# Comments on the Z scaling of Auger and radiative widths, for the Au L3 subshell

**The claim.** For a hole in a given subshell of hydrogenic orbitals, the Auger width $\Gamma_A$ does not depend on the nuclear charge $Z$ and the dipole radiative width $\Gamma_R$ grows as $Z^4$. The fluorescence yield, the probability that the hole decays by emitting a photon, is therefore

$$\omega=\frac{Z^4}{Z^4+a},\qquad a=\frac{\Gamma_A}{\Gamma_R/Z^4}.$$

The constant $a$ belongs to the subshell.

**Conventions.** Atomic units are used, $\hbar=m_e=e=1$ and $c=1/\alpha$, so a width equals a decay rate. The model ion has filled K, L and M shells apart from one 2p hole, and no other electrons. Every orbital moves in the potential $-Z/r$, without spin-orbit coupling. The number of electrons stays fixed while $Z$ varies. Radial functions $u(r)$ are $r$ times the radial wavefunction.

**"The hole decays": into what?** Orbital energies are $-Z^2/(2n^2)$. An M electron that fills the L hole releases $Z^2/8-Z^2/18=5Z^2/72$. Removing a second M electron costs $4Z^2/72$, so it leaves with kinetic energy

$$\varepsilon=\frac{Z^2}{72}.$$

Removing an L electron would cost $9Z^2/72$, which is more than the energy released. A move within the L shell releases nothing, since all $n=2$ orbitals have the same energy. The Auger channels are thus those with two final M holes.

## First derivation: scale the matrix elements

**"Bound orbitals shrink as 1/Z."** Substituting $\mathbf x=Z\mathbf r$ in the one-electron equation gives $Z^2$ times the equation for unit charge. Normalisation then fixes

$$\psi_Z(\mathbf r)=Z^{3/2}\,\psi_1(Z\mathbf r).$$

**"The continuum orbital scales too": with another power.** The golden rule in the form used below needs continuum states normalised by $\langle\varepsilon|\varepsilon'\rangle=\delta(\varepsilon-\varepsilon')$. Try $\psi_{\varepsilon,Z}(\mathbf r)=N Z^{3/2}\psi_{\varepsilon/Z^2,1}(Z\mathbf r)$. Its overlap is

$$N^2\,\delta\!\left(\frac{\varepsilon-\varepsilon'}{Z^2}\right)=N^2Z^2\,\delta(\varepsilon-\varepsilon'),$$

hence $N=1/Z$ and the prefactor is $Z^{1/2}$. The reduced energy $\varepsilon/Z^2=1/72$ is the same for every $Z$, so the same function of $Z\mathbf r$ enters each time.

**"Hence the Auger width is constant."** Let orbitals $i$ and $j$ be emptied, $h$ be the hole that is filled, and $\varepsilon$ label the ejected electron. Then

$$\Gamma_A=2\pi\sum\left|\langle h\,\varepsilon|r_{12}^{-1}|i\,j\rangle-\langle h\,\varepsilon|r_{12}^{-1}|j\,i\rangle\right|^2,$$

where the sum runs over pairs $i<j$ and over the angular momentum and spin of the ejected electron. Three bound orbitals contribute $Z^{9/2}$, the continuum orbital $Z^{1/2}$, the two volume elements $Z^{-6}$, and the repulsion $Z$. The total power is

$$\tfrac92+\tfrac12-6+1=0.$$

Both terms of the amplitude are independent of $Z$, and so is $\Gamma_A$.

**A check with the charge left in.** At zero kinetic energy the f-wave continuum function has the closed form $u_{0f}=\sqrt{2r}\,J_7(\sqrt{8Zr})$. It solves the radial equation, and its amplitude tends to $\sqrt{2/(\pi p)}$ with local momentum $p=\sqrt{2Z/r}$, as energy normalisation requires. The dipole part of the repulsion then gives the radial integral

$$I=\int_0^\infty\!\!\int_0^\infty u_{2p}(s)u_{3d}(s)\,\frac{r_<}{r_>^2}\,u_{3d}(r)u_{0f}(r)\,ds\,dr,$$

where $r_<$ and $r_>$ are the smaller and larger of $r$ and $s$. Evaluated separately, $I$ is 0.13630 for $Z=1$ and 0.13630 for $Z=$ 79. This tests the powers of $Z$ at reduced energy zero; the delta function above supplies the same powers at $1/72$.

**"The radiative width goes as the fourth power."** Spontaneous dipole emission into the hole has the rate

$$\Gamma_R=\frac43\alpha^3\Omega^3\sum_i|\langle h|\mathbf r|i\rangle|^2,\qquad \Omega=\frac{5Z^2}{72},$$

summed over the filled M shell. The photon energy cubed gives $Z^6$ and the squared length gives $Z^{-2}$. The product is $Z^4$.

**The coefficient is computable.** With $x=Zr$ the radial functions are

$$u_{2p}=\frac{\sqrt Z\,x^2e^{-x/2}}{2\sqrt6},\qquad u_{3d}=\frac{4\sqrt Z\,x^3e^{-x/3}}{81\sqrt{30}},$$

$$u_{3s}=\frac{2\sqrt Z\,(27-18x+2x^2)\,x\,e^{-x/3}}{81\sqrt3}.$$

Their dipole integrals with $u_{2p}$ are $R_d/Z$ and $R_s/Z$, where

$$R_d=\frac{80}{27\sqrt5}\left(\frac65\right)^7,\qquad R_s=\frac{8}{15\sqrt2}\left(\frac65\right)^5,$$

that is, 4.75 and 0.938. Summing over the magnetic states of a filled subshell gives the angular weights $2/3$ for 3d and $1/3$ for 3s. Spin adds no factor, because only electrons with the spin of the hole can fill it. Therefore

$$\Gamma_R=g\,Z^4,\qquad g=\frac43\alpha^3\left(\frac5{72}\right)^3\frac{2R_d^2+R_s^2}{3}.$$

**"The yield follows."** The two decay modes compete, so $\omega=\Gamma_R/(\Gamma_R+\Gamma_A)$. Dividing by $g$ gives $Z^4/(Z^4+a)$ with $a=\Gamma_A/g$.

## Second derivation: a complex energy and a force

**"Rescale the whole ion."** No orbital integral and no continuum normalisation is needed here. Put $\mathbf r_i=\mathbf s_i/Z$ in the many-electron Hamiltonian:

$$H=Z^2\left(h+\frac1Z W\right),\quad h=\sum_i\left(-\tfrac12\nabla_{s_i}^2-\frac1{s_i}\right),\quad W=\sum_{i<j}\frac1{s_{ij}}.$$

The charge now sits in an overall factor and in the coupling $\lambda=1/Z$. An Auger-decaying state has a complex energy $E=E_r-i\Gamma_A/2$, with $E=Z^2e(\lambda)$.

**"Expand in 1/Z": is that allowed inside a continuum?** Rotate the coordinates, $s\to se^{i\theta}$ with small positive $\theta$. Each continuum of $h$ turns about its threshold into the lower half plane, while the bound levels stay in place. The hole state becomes isolated if it does not sit on a threshold. In units of $-1/2$, its energy is $2+7/4+2=23/4$. For ions that lack at least one electron, the two largest values are $4+16/9$ and $4+15/9+1/16$. They lie on either side of $23/4$, so the hole state is not at a threshold. Take its first-order energy to be distinct from that of any other state of the same symmetry. Perturbation theory for an isolated eigenvalue then gives

$$e(\lambda)=e_0+\lambda e_1+\lambda^2e_2+\dots$$

**"The width starts at second order."** The matrix elements of $W$ between bound states do not change under the rotation, since the integration contour can be turned back. They form a Hermitian matrix, so $e_1$ is real, as is $e_0$. Hence

$$\Gamma_A=-2Z^2\,\mathrm{Im}\,e(1/Z)=-2\,\mathrm{Im}\,e_2+O(1/Z).$$

The factor $Z^2$ from the energy unit cancels the $1/Z^2$ from the squared coupling. The leading width is independent of $Z$.

**A solvable case.** Replace $h$ by a level at zero energy and a semi-infinite chain with hopping $\tau$, and let $W$ couple the level to the chain's end with strength $v$. The end-site Green function obeys $G=1/(e-\tau^2G)$, and the complex level obeys $e=\lambda^2v^2G(e)$. Eliminating $G$ gives

$$e=-\frac{i\lambda^2v^2}{\sqrt{\tau^2-\lambda^2v^2}}\qquad(\lambda v<\tau).$$

With $\lambda=1/Z$, the width $-2Z^2\,\mathrm{Im}\,e$ tends to $2v^2/\tau$ for large $Z$, a constant as claimed.

**"An accelerated charge radiates."** For the photon branch use Larmor's power, $P=\tfrac23\alpha^3|\mathbf a|^2$. By the correspondence rule, a transition with matrix element $\mathbf a_{hi}$ acts as the real acceleration $2\,\mathrm{Re}(\mathbf a_{hi}e^{-i\Omega t})$. Its mean square is $2|\mathbf a_{hi}|^2$. Dividing the mean power by the photon energy gives

$$\Gamma_R=\frac{4\alpha^3}{3\Omega}\sum_i|\mathbf a_{hi}|^2,\qquad \mathbf a=-\frac{Z\mathbf r}{r^3}.$$

The force carries one factor $Z$ from the nuclear charge and $Z^2$ from the inverse square of the distance. Thus $|\mathbf a_{hi}|^2\propto Z^6$, and division by $\Omega\propto Z^2$ leaves $Z^4$.

**Do the two radiative coefficients agree?** The equation of motion gives $|\mathbf a_{hi}|=\Omega^2|\mathbf r_{hi}|$. Inserting this turns the force formula into the length formula of the first derivation, with the same factor $4/3$. Direct integration of $Z/r^2$ between $u_{2p}$ and $u_{3d}$ gives $\Omega^2R_d/Z$, as it must.

**"The yield" by counting photons.** The probability that the hole survives to time $t$ is $e^{-(\Gamma_R+\Gamma_A)t}$. The expected number of photons is

$$\omega=\int_0^\infty\Gamma_R\,e^{-(\Gamma_R+\Gamma_A)t}\,dt=\frac{\Gamma_R}{\Gamma_R+\Gamma_A}=\frac{Z^4}{Z^4+a}.$$

## Numbers for gold

**"With its own constant."** For a model Au L3 subshell take $Z=$ 79 and an assumed $a=$ 10⁸. Then $\omega=$ 0.280. The yield is below one half because $Z^4<a$.

**The widths behind the ratio.** The hydrogenic radiative width is 2.82 eV. The assumed $a$ then implies an Auger width $ag$ of 7.23 eV.

**"Why not use the K-shell constant?"** For a model K shell take an assumed $a=$ 10⁶. The yield reaches one half at $Z=a^{1/4}=$ 31.6, between 31 and 32. Put into the gold L3 formula, this constant would give 0.975 instead of 0.280.

The plot below shows $\omega$ against $Z$ for the two assumed constants, $a=$ 10⁸ for the L3 subshell and $a=$ 10⁶ for the K shell, each held fixed along its curve. The L3 curve reaches one half only at $Z=$ 100, so at the charge of gold it is still rising steeply, while the K-shell curve has almost levelled off near one.

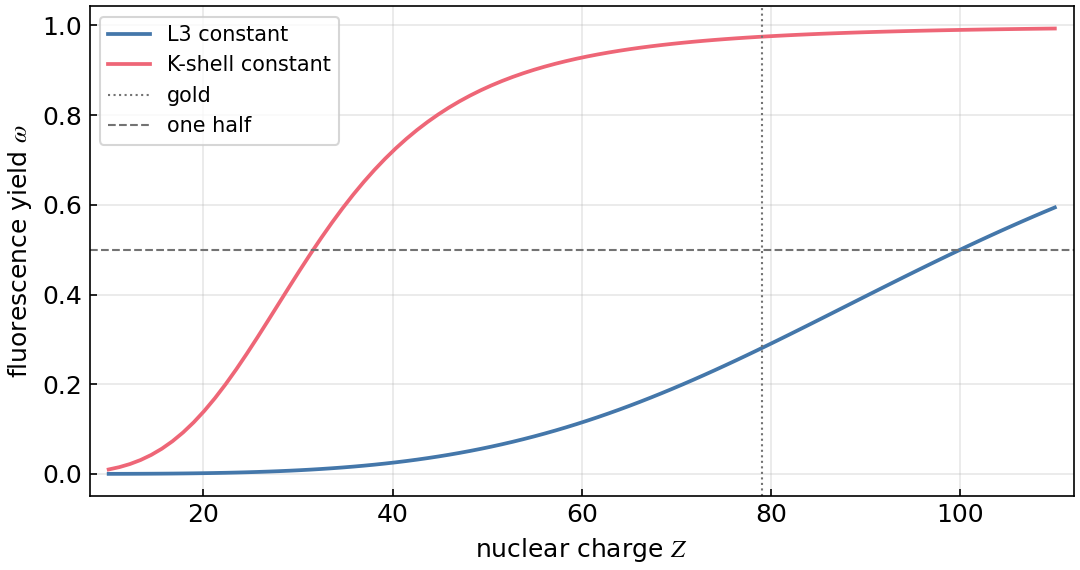

**How steep is the curve?** Differentiation at fixed $a$ gives

$$\frac{d\ln\omega}{d\ln Z}=4(1-\omega).$$

For the gold model the local exponent is 2.88. The power 4 belongs to the ratio $\omega/(1-\omega)=Z^4/a$, and to $\omega$ itself in the limit $Z^4\ll a$.

## What each route assumes

**Both routes** assume the unscreened charge $Z$, a nonrelativistic Hamiltonian, a fixed set of filled shells and electric dipole radiation. Without spin-orbit coupling the six 2p hole states are related by rotations of orbit and spin, so L2 and L3 share one $a$ in this model. A separate L3 constant is an input to the yield formula.

**The first route** also assumes the golden rule, with the electron repulsion acting once between products of hydrogenic orbitals. It needs energy-normalised continuum states. Its radiative part takes the spontaneous emission rate in length form as given.

**The second route** also assumes that the $1/Z$ expansion is cut at its leading width, that the first-order energy is distinct within its symmetry, and that $\mathrm{Im}\,e_2$ is not zero. Its radiative part assumes Larmor's formula, the correspondence rule for the acceleration, and a force from the nucleus alone.